Lecturer: A thin, uniformly lit film at 365 nm receives 1 W/cm². One photon turns ground state A into a photochromic intermediate B. B relaxes to A with lifetime τ, or a second photon converts it to permanent product C. How does the threshold dose respond if, one change at a time, the intensity is doubled, τ is halved, or the intensity is raised 100-fold?

Student: Doubling the intensity halves the time. The dose stays put.

Lecturer: That presumes every B is converted. Let F be the steady photon flux, and let s₁ and s₂ be the reaction cross-sections of the two steps, quantum yields included. With A held at its initial density A₀,

dB/dt = s₁FA₀ − kB,  k = 1/τ + s₂F.

Once B is steady, B = s₁FA₀/k, and C grows at the rate

s₂FB = s₁FA₀ · x/(1 + x),  x = s₂τF.

The factor x/(1 + x) is the fraction of B that is converted before it relaxes. Threshold means C = fA₀, reached at time t, so the photon dose D = Ft is

D = D∞[1 + 1/(s₂τF)],  D∞ = f/s₁.

Student: So predict before you calculate.

Lecturer: Doubling F raises the converted fraction, but by less than a factor of two. The dose falls, but by less than half. Halving τ lets more B escape, so the dose rises, but by less than a factor of two. Raising F 100-fold raises x by the same factor, and D moves closer to D∞.

Student: Now the sizes.

Lecturer: Take a model film with assumed values τ = 2 ms, s₁ = 10⁻²⁰ cm², s₂ = 10⁻¹⁶ cm² and f = 1%. Then x = 0.367. Multiplying D by the photon energy hc/λ gives the energy dose:

Start: 2.03 J/cm²
Intensity doubled: 1.28 J/cm², down 36.6%
τ halved: 3.51 J/cm², up 73.1%
Intensity × 100: 0.559 J/cm², down 72.4%

The high-flux limit is 0.544 J/cm².

Student: You skipped the time B needs to build up. At high intensity the exposure is short, so that could ruin the last line.

Lecturer: Start with no B. Then B = (s₁FA₀/k)(1 − e^(−kt)), and integrating s₂FB gives

C = (s₁s₂F²A₀/k)[t − (1 − e^(−kt))/k].

The threshold is delayed by less than 1/k. The extra dose is below F/k, hence below 1/s₂, which is 1.0% of D∞ here. That bound covers all four lines.

Student: And the A you used up?

Lecturer: Up to threshold, C is at most fA₀ and B stays below (s₁/s₂)A₀. The loss of A is therefore below f + s₁/s₂ = 1.01%.

Student: Then when was my first answer right?

Lecturer: When x ≫ 1. Then D ≈ D∞ whatever the flux, which is reciprocity. When x ≪ 1, D ≈ f/(s₁s₂τF), and doubling the intensity nearly halves the dose. Your film starts between these limits, so its dose falls by an intermediate amount.

The threshold dose first falls along the low-flux limit, then bends away and levels off at the high-flux limit, with your film's starting intensity in the bend. The plot shows the energy dose against intensity at 365 nm, with τ = 2 ms, s₁ = 10⁻²⁰ cm², s₂ = 10⁻¹⁶ cm² and f = 1% held fixed.

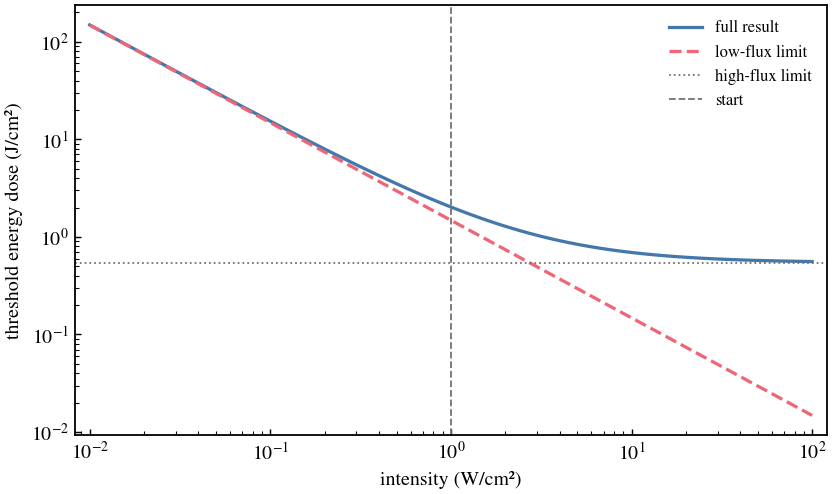

